# Dielectric relaxation limit of decoupled Poisson–continuity stepping

In decoupled stepping, a drift-diffusion transient is advanced by two alternating linear solves. Poisson's equation gives the potential of the present charge, and an implicit continuity solve then moves the carriers while that potential is held fixed. The field therefore lags the carriers by one time step. We derive the range of time steps for which this alternation damps a small disturbance of a uniformly doped layer.

## 1. Premises and conventions

1. **Geometry and charge.** The layer occupies $0\le x\le L$ and is treated in one dimension. It contains a uniform, fixed density $N$ of ionised donors and mobile electrons of density $n(x,t)$. The model has no holes, generation or recombination. The elementary charge $q$ is positive, so the charge density is $q(N-n)$.
2. **Transport.** Electrons move by drift and diffusion in the electrostatic field $E=-\partial\phi/\partial x$. The permittivity $\varepsilon$, the mobility $\mu$ and the diffusion coefficient $D$ are positive constants. No relation between $D$ and $\mu$ is imposed.
3. **Boundaries.** Both faces are ideal ohmic contacts at the same potential: $n=N$ and $\phi=0$ at $x=0$ and $x=L$.
4. **Small disturbances.** Stability is examined to first order in the departure from the equilibrium $n=N$, $\phi=0$.

The electron drift velocity is $-\mu E=\mu\,\partial\phi/\partial x$. With $F$ the particle flux of electrons in the $+x$ direction, Poisson's equation and the continuity equation read

$$\varepsilon\frac{\partial^2\phi}{\partial x^2}=q(n-N),\tag{1}$$

$$\frac{\partial n}{\partial t}=-\frac{\partial F}{\partial x},\qquad F=-D\frac{\partial n}{\partial x}+\mu n\frac{\partial\phi}{\partial x}.\tag{2}$$

## 2. How a disturbance decays in continuous time

> **Predict.** A small ripple in the electron density has wavenumber $k$. Diffusion alone would remove it in a time $1/(Dk^2)$. With the field included, does the decay time still grow without bound as $k\to0$?

Write $n=N+u$. The drift flux splits into $\mu N\,\partial\phi/\partial x$ and $\mu u\,\partial\phi/\partial x$. By (1) and the boundary values, $\phi$ is linear in $u$, so the second part is of second order and is dropped under premise 4. Equation (2) becomes

$$\frac{\partial u}{\partial t}=D\frac{\partial^2u}{\partial x^2}-\mu N\frac{\partial^2\phi}{\partial x^2}.$$

Equation (1) replaces the second derivative of the potential by $qu/\varepsilon$:

$$\frac{\partial u}{\partial t}=D\frac{\partial^2u}{\partial x^2}-\frac{u}{\tau_d},\qquad \tau_d=\frac{\varepsilon}{q\mu N}.\tag{3}$$

The **dielectric relaxation time** $\tau_d$ is the permittivity divided by the conductivity $q\mu N$. We also define the **screening length** $\lambda=\sqrt{D\tau_d}$, so that the time-independent solutions of (3) vary as $e^{\pm x/\lambda}$.

The boundary conditions admit the modes $u=A(t)\sin kx$ with $k=k_j=j\pi/L$ and $j=1,2,\dots$ Substitution in (3) gives $dA/dt=-(1/\tau_d+Dk^2)A$, and hence

$$A(t)=A(0)\exp\left[-\left(1+k^2\lambda^2\right)\frac{t}{\tau_d}\right].\tag{4}$$

The answer is no: every mode decays in a time shorter than $\tau_d$. The potential of a mode has amplitude $-qA/(\varepsilon k^2)$, while the divergence of the drift flux brings a factor $k^2$. The two powers of $k$ cancel, which leaves a drift relaxation rate $1/\tau_d$ at every wavelength.

## 3. The decoupled scheme

Divide the layer into $M\ge2$ cells of width $h=L/M$, with nodes $x_i=ih$ for $i=0,\dots,M$. A superscript $m$ denotes the time $m\,\Delta t$, with $\Delta t>0$. The end nodes carry the boundary values of premise 3. At an interior node, define the second difference

$$\delta^2f_i=\frac{f_{i+1}-2f_i+f_{i-1}}{h^2}.$$

For the flux between two nodes we use the Scharfetter–Gummel construction, which takes the flux and the field to be constant within a cell. Let

$$z=z_{i+1/2}=\frac{\mu(\phi_{i+1}-\phi_i)}{D},$$

and let $\xi=x-x_i$. The flux in (2) is then $F=-D\,dn/d\xi+(Dz/h)\,n$. Multiplying by an integrating factor gives

$$F\,e^{-z\xi/h}=-D\frac{d}{d\xi}\left(n\,e^{-z\xi/h}\right).$$

Integration from $\xi=0$ to $\xi=h$ yields $Fh(1-e^{-z})/z=D(n_i-n_{i+1}e^{-z})$. Solving for the flux,

$$F_{i+1/2}=\frac{D}{h}\left[B(-z)\,n_i-B(z)\,n_{i+1}\right],\qquad B(z)=\frac{z}{e^z-1}.\tag{5}$$

With $B(0)=1$, the Bernoulli function $B$ is smooth. It is positive for every real $z$, because its numerator and denominator have the same sign.

One time step consists of two solves, in this order.

**Poisson solve.** Find the potential of the known density:

$$\varepsilon\,\delta^2\phi_i^m=q\left(n_i^m-N\right).\tag{6}$$

**Continuity solve.** Find the new density by the backward Euler rule,

$$\frac{n_i^{m+1}-n_i^m}{\Delta t}=-\frac{F_{i+1/2}-F_{i-1/2}}{h},\tag{7}$$

where the fluxes (5) contain the **new** density $n^{m+1}$ and the **old** potential $\phi^m$. Since $z$ is known at this stage, (7) is a linear system for $n^{m+1}$.

## 4. The continuity solve taken alone

> **Predict.** Two different starting densities are advanced by (7) in one and the same prescribed potential. Can a large $\Delta t$ make the difference between them grow?

Define the positive coefficients

$$a_i=\frac{D\Delta t}{h^2}B(-z_{i+1/2}),\qquad b_i=\frac{D\Delta t}{h^2}B(z_{i-1/2}).$$

Inserting (5) in (7) and collecting the unknowns gives

$$(1+a_i+b_i)\,n_i^{m+1}-a_{i-1}\,n_{i-1}^{m+1}-b_{i+1}\,n_{i+1}^{m+1}=n_i^m.\tag{8}$$

The two solutions share these coefficients, so their difference $w$ also obeys (8), with $w_0=w_M=0$. Move the neighbour terms to the right and apply the triangle inequality:

$$(1+a_i+b_i)\,|w_i^{m+1}|\le|w_i^m|+a_{i-1}|w_{i-1}^{m+1}|+b_{i+1}|w_{i+1}^{m+1}|.$$

Now sum over the interior nodes. Each neighbour term on the right either vanishes at a boundary or cancels an equal term on the left. Two uncancelled terms, $b_1|w_1^{m+1}|$ and $a_{M-1}|w_{M-1}^{m+1}|$, remain on the left. They are non-negative, so dropping them preserves the inequality:

$$\sum_i|w_i^{m+1}|\le\sum_i|w_i^m|.\tag{9}$$

In this norm the difference cannot grow, whatever the time step. Setting $w^m=0$ in (9) forces $w^{m+1}=0$, which also shows that the matrix of (8) is nonsingular.

The proof required both densities to move in the same potential. In the full scheme, two different densities produce two different potentials through (6). Inequality (9) therefore does not settle the stability of the full step.

## 5. Linearising the full step

> **Predict.** The drift flux is a product of the new density and the old field. After linearisation about equilibrium, which time level survives in the drift term?

Put $n_i=N+u_i$. Both $u$ and $z$ are of first order. The expansion $e^z-1=z+z^2/2+\dots$ gives $B(\pm z)=1\mp z/2+O(z^2)$, so the bracket in (5) is, to first order,

$$\left(1+\frac z2\right)(N+u_i)-\left(1-\frac z2\right)(N+u_{i+1})\simeq u_i-u_{i+1}+Nz.$$

Restoring the definition of $z$ and the time levels,

$$F_{i+1/2}\simeq-D\,\frac{u_{i+1}^{m+1}-u_i^{m+1}}{h}+\mu N\,\frac{\phi_{i+1}^m-\phi_i^m}{h}.\tag{10}$$

The old level survives. The new disturbance enters the drift flux multiplied by the field, and since the equilibrium field is zero, that product is of second order. The first-order drift flux is the background density $N$ moving in the old field.

Take the difference of (10) between the two cells that meet at node $i$ and insert it in (7):

$$\frac{u_i^{m+1}-u_i^m}{\Delta t}=D\,\delta^2u_i^{m+1}-\mu N\,\delta^2\phi_i^m.$$

The second difference of the potential is the one that appears in (6), so it equals $qu_i^m/\varepsilon$. The potential drops out:

$$\frac{u_i^{m+1}-u_i^m}{\Delta t}=D\,\delta^2u_i^{m+1}-\frac{u_i^m}{\tau_d}.\tag{11}$$

Compare this with (3). Diffusion is evaluated at the new time and is implicit. Dielectric relaxation is evaluated at the old time, so the scheme integrates it by the explicit, forward Euler rule.

## 6. The amplification factor

> **Predict.** Each sine mode is multiplied by some factor in one step. Which of the two rates, $1/\tau_d$ and $Dk^2$, will stand in the numerator of that factor, and which in the denominator?

The addition theorem gives $\sin k(x+h)+\sin k(x-h)=2\cos kh\,\sin kx$. Together with $1-\cos kh=2\sin^2(kh/2)$, this shows that

$$\delta^2\sin k_jx_i=-K_j^2\sin k_jx_i,\qquad K_j=\frac2h\sin\frac{k_jh}{2},\tag{12}$$

for $j=1,\dots,M-1$. The angle $k_jh/2=j\pi/(2M)$ lies between $0$ and $\pi/2$, so the mesh wavenumbers $K_j$ increase strictly with $j$. The $M-1$ sine vectors are thus eigenvectors of a symmetric matrix with distinct eigenvalues. They form an orthogonal basis for the interior nodes, and every disturbance is a sum of them.

Insert $u_i^m=A_j^m\sin k_jx_i$ in (11) and multiply by $\Delta t$:

$$A_j^{m+1}-A_j^m=-DK_j^2\Delta t\,A_j^{m+1}-\frac{\Delta t}{\tau_d}A_j^m.$$

Collecting the new amplitude on the left gives $A_j^{m+1}=G_jA_j^m$, with

$$\boxed{G_j=\frac{1-\Delta t/\tau_d}{1+DK_j^2\Delta t}}\tag{13}$$

The explicit rate stands in the numerator and the implicit rate in the denominator. As $h\to0$ at fixed $k$, the mesh wavenumber tends to $k$, and the factor becomes $(1-\Delta t/\tau_d)/(1+Dk^2\Delta t)$.

Introduce the dimensionless step and the dimensionless squared wavenumber,

$$r=\frac{\Delta t}{\tau_d},\qquad s_j=K_j^2\lambda^2.$$

Since $DK_j^2\Delta t=rs_j$, equation (13) reads

$$G_j=\frac{1-r}{1+rs_j}.\tag{14}$$

For small $r$ this is $1-r(1+s_j)+O(r^2)$. It agrees to first order with the decay (4) over one step, with $K_j$ in place of $k$.

## 7. The stability condition

> **Predict.** A mode decays if $-1<G_j<1$. Which of the two bounds can fail, and does it fail first for the longest or for the shortest wavelength?

The numerator of (14) is less than 1 and the denominator is greater than 1, so $G_j<1$ for every positive step. For the lower bound, multiply $G_j>-1$ by the positive denominator:

$$1-r>-1-rs_j\quad\Longleftrightarrow\quad r(1-s_j)<2.\tag{15}$$

The possible behaviours of a mode follow from (14) and (15).

| Condition | Factor | Behaviour of the mode |
|---|---|---|
| $r<1$ | $0<G_j<1$ | decays and keeps its sign |
| $r=1$ | $G_j=0$ | vanishes in one step |
| $r>1$ and $r(1-s_j)<2$ | $-1<G_j<0$ | decays with alternating sign |
| $r(1-s_j)=2$ | $G_j=-1$ | alternates at constant amplitude |
| $r(1-s_j)>2$ | $G_j<-1$ | grows with alternating sign |

The solution (4) keeps its sign, so the alternation in the last three rows is produced by the time stepping.

A mode with $s_j\ge1$ satisfies (15) at every step size. A mode with $s_j<1$ satisfies it for $r<2/(1-s_j)$. All modes share the numerator of (14), and the denominator is smallest for $j=1$. The longest wavelength therefore has the largest $|G_j|$ and fails first. Provided that $K_1\lambda<1$, all modes decay if and only if

$$\boxed{\Delta t<\Delta t_c=\frac{2\tau_d}{1-K_1^2\lambda^2}}\tag{16}$$

If $K_1\lambda\ge1$, all modes decay at every step size.

The critical step $\Delta t_c$ exceeds $2\tau_d$, and it tends to $2\tau_d$ as $L/\lambda\to\infty$, because $K_1<\pi/L$. A step no larger than $2\tau_d$ is therefore stable at every thickness, while any larger step is unstable in a sufficiently thick layer. The condition that covers all wavelengths is the **dielectric relaxation limit**

$$\boxed{\Delta t\le2\tau_d=\frac{2\varepsilon}{q\mu N}}\tag{17}$$

These results hold under premises 1 to 4 for the scheme (5)–(7).

The factor 2 can be read from the long-wavelength form $G=1-r$. The old field drives a constant current throughout the step, and this current removes $r$ times the charge that created the field. For $r>1$ it removes more than was there and leaves a charge of the opposite sign. For $r>2$ the charge left behind is larger in magnitude than the original, so the next step starts with a stronger field.

The conclusion carries over to the nonlinear scheme near equilibrium. One full step is a smooth map from $n^m$ to $n^{m+1}$, because $B$ is smooth and the matrix of (8) is nonsingular. The uniform state is a fixed point, and the $G_j$ are the eigenvalues of the Jacobian there. By the theorem on linearised stability of continuously differentiable maps, the fixed point is asymptotically stable if all $|G_j|<1$ and unstable if some $|G_j|>1$. The equilibrium of the nonlinear scheme is thus asymptotically stable for $\Delta t<\Delta t_c$ and unstable for $\Delta t>\Delta t_c$.

## 8. The role of the mesh

> **Predict.** A calculation in a layer with $L>\pi\lambda$ is unstable. Can a finer mesh raise the critical step as far as we like?

With $\theta=\pi/(2M)$, equation (12) gives

$$K_1=\frac{\pi}{L}\,\frac{\sin\theta}{\theta}.$$

As $M$ increases, $\sin\theta/\theta$ rises towards 1 from below. For $L>\pi\lambda$ we therefore have $K_1\lambda<1$ on every mesh, and (16) is confined to the interval

$$2\tau_d<\Delta t_c<\frac{2\tau_d}{1-\pi^2\lambda^2/L^2}.\tag{18}$$

Neither end of the interval contains $h$. Refinement moves the critical step towards the upper end and cannot carry it further. In a layer with $L<\pi\lambda$, by contrast, a sufficiently fine mesh has $K_1\lambda>1$, and the restriction disappears.

We can also count the growing modes. For $r>2$, condition (15) shows that mode $j$ grows when $s_j<1-2/r$. Substituting (12), and provided that the argument of the arcsine is at most 1, this is

$$j<\frac{2M}{\pi}\arcsin\left(\frac{h}{2\lambda}\sqrt{1-\frac2r}\right).\tag{19}$$

The growing modes form a band that starts at the longest wavelength.

## 9. Removing the lag

> **Predict.** Keep the mesh and the backward Euler rule, but solve (6) and (7) together, with $\phi^{m+1}$ in the flux. What becomes of the limit?

The linearisation of Section 5 goes through with $\phi^{m+1}$ in place of $\phi^m$, so the last term of (11) becomes $-u_i^{m+1}/\tau_d$. The amplitude equation is then $(1+r+rs_j)A_j^{m+1}=A_j^m$, and the coupled scheme has the factor

$$G_j^{\mathrm{c}}=\frac{1}{1+r+rs_j}.\tag{20}$$

This lies between 0 and 1 for every positive step. The time level of the potential is the single thing that was changed, so the lag of the field is the cause of the limit (16).

> **Predict.** Instead of solving the equations together, repeat the two separate solves within one time step, each time recomputing the potential from the latest density. Does this iteration reach the coupled solution at large $\Delta t$?

Let $A^{(p)}$ be the amplitude of mode $j$ after pass $p$, starting from $A^{(0)}=A_j^m$. In each pass the linear Poisson equation (6) is solved with the latest density held fixed, while the time difference in (7) still starts from $n^m$. The linearised amplitude equation is

$$(1+rs_j)\,A^{(p+1)}=A_j^m-rA^{(p)}.$$

Its fixed point is $A^*=A_j^m/(1+r+rs_j)$, the coupled result. Subtracting the equation satisfied by $A^*$ gives

$$A^{(p+1)}-A^*=-\frac{r}{1+rs_j}\left(A^{(p)}-A^*\right).\tag{21}$$

The error shrinks when $r<1+rs_j$, that is, when $r(1-s_j)<1$. The longest mode is again the most restrictive, and for $s_1<1$ convergence requires

$$\Delta t<\frac{\tau_d}{1-K_1^2\lambda^2}=\frac{\Delta t_c}{2}.\tag{22}$$

Plain repetition of the two solves therefore converges over half the range of steps in which a single pass is stable.

## 10. Illustration: a photodiode contact layer

Take a model of an n-type InGaAs photodiode contact layer with a donor density of 10¹⁸ cm⁻³, bounded by the two ideal contacts of premise 3. The following parameters are assumed, and the results belong to this model:

- relative permittivity $\varepsilon/\varepsilon_0$ = 14;
- mobility $\mu$ = 2500 cm²/(V s);
- diffusion coefficient $D$ = 150 cm²/s;
- thickness $L$ = 200 nm.

The mesh has $M$ = 40 cells, so $h$ = 5 nm. The transient to be followed lasts $T$ = 100 ps.

> **Predict.** The diffusion time of the longest mode, $1/(Dk_1^2)$, is 270 fs. A step of 10 fs is shorter than both this time and $T$. Is that step stable?

Equation (3) gives $\tau_d$ = 3.09 fs, and the screening length is $\lambda$ = 6.81 nm. The longest mode has $s_1$ = 0.0114, which is below 1, so (16) applies and gives $\Delta t_c$ = 6.26 fs. This exceeds the long-wavelength limit $2\tau_d$ = 6.19 fs by 1.16 percent. The upper bound in (18) lies 3.7 × 10⁻⁵ fs above $\Delta t_c$. The proposed step exceeds that bound, so it is unstable on this mesh and on every finer one.

The table evaluates (14) for the longest mode and for mode 20, which has $s_{20}$ = 3.71. The last column gives the coupled factor (20) for the longest mode.

| $\Delta t$ (fs) | $r$ | $G_1$ | $G_{20}$ | $G_1^{\mathrm{c}}$ |
|---|---|---|---|---|
| 2 | 0.646 | 0.351 | 0.104 | 0.605 |
| 5 | 1.62 | −0.604 | −0.0879 | 0.380 |
| 10 | 3.23 | −2.15 | −0.172 | 0.234 |
| 100 | 32.3 | −22.9 | −0.259 | 0.0297 |

In the first row the longest mode decays and keeps its sign. In the second it decays with alternating sign; this step exceeds the bound (22), so repeating the two solves would multiply the iteration error by −1.59 in each pass. In the last two rows the longest mode grows. Mode 20 decays in every row because $s_{20}>1$, and the coupled factor stays between 0 and 1.

How does the decoupled step pass from damping a disturbance to amplifying it? The figure shows $G_1$, $G_{20}$ and the coupled factor $G_1^{\mathrm{c}}$ against $\Delta t$ for this layer, with $L$ = 200 nm and $M$ = 40, together with the exact decay (4) of the longest mode over one step. Both decoupled factors change sign at $\tau_d$ = 3.09 fs, but only $G_1$ goes on to cross $-1$, at $\Delta t_c$ = 6.26 fs, while the coupled and exact factors remain positive.

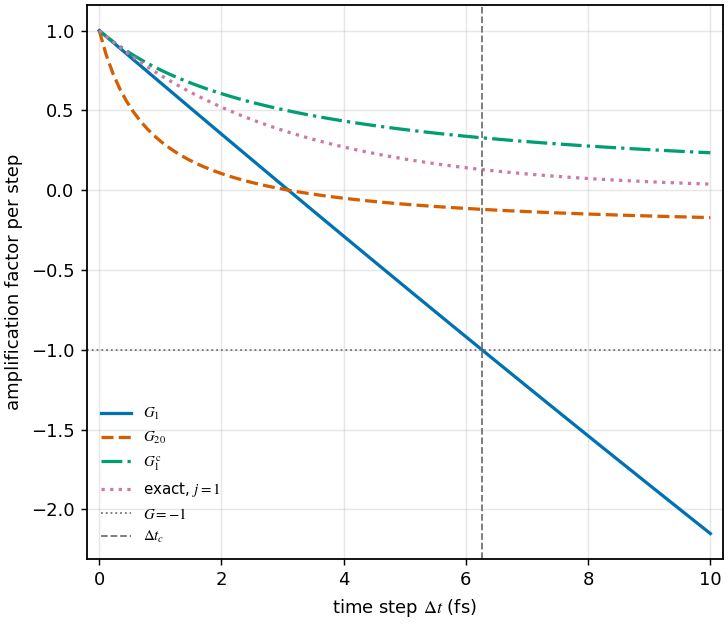

At the proposed step of 10 fs, condition (19) shows that the lowest 5 modes grow. According to (13), a disturbance of the longest mode with relative amplitude $A_1/N$ = 10⁻¹² exceeds 10⁻³ in magnitude after 28 steps, which is 0.28 ps of simulated time. To cover the whole transient with a constant, stable step, the decoupled scheme needs a number of steps greater than $T/\Delta t_c$, which is about 1.6 × 10⁴, although each of its continuity solves is implicit.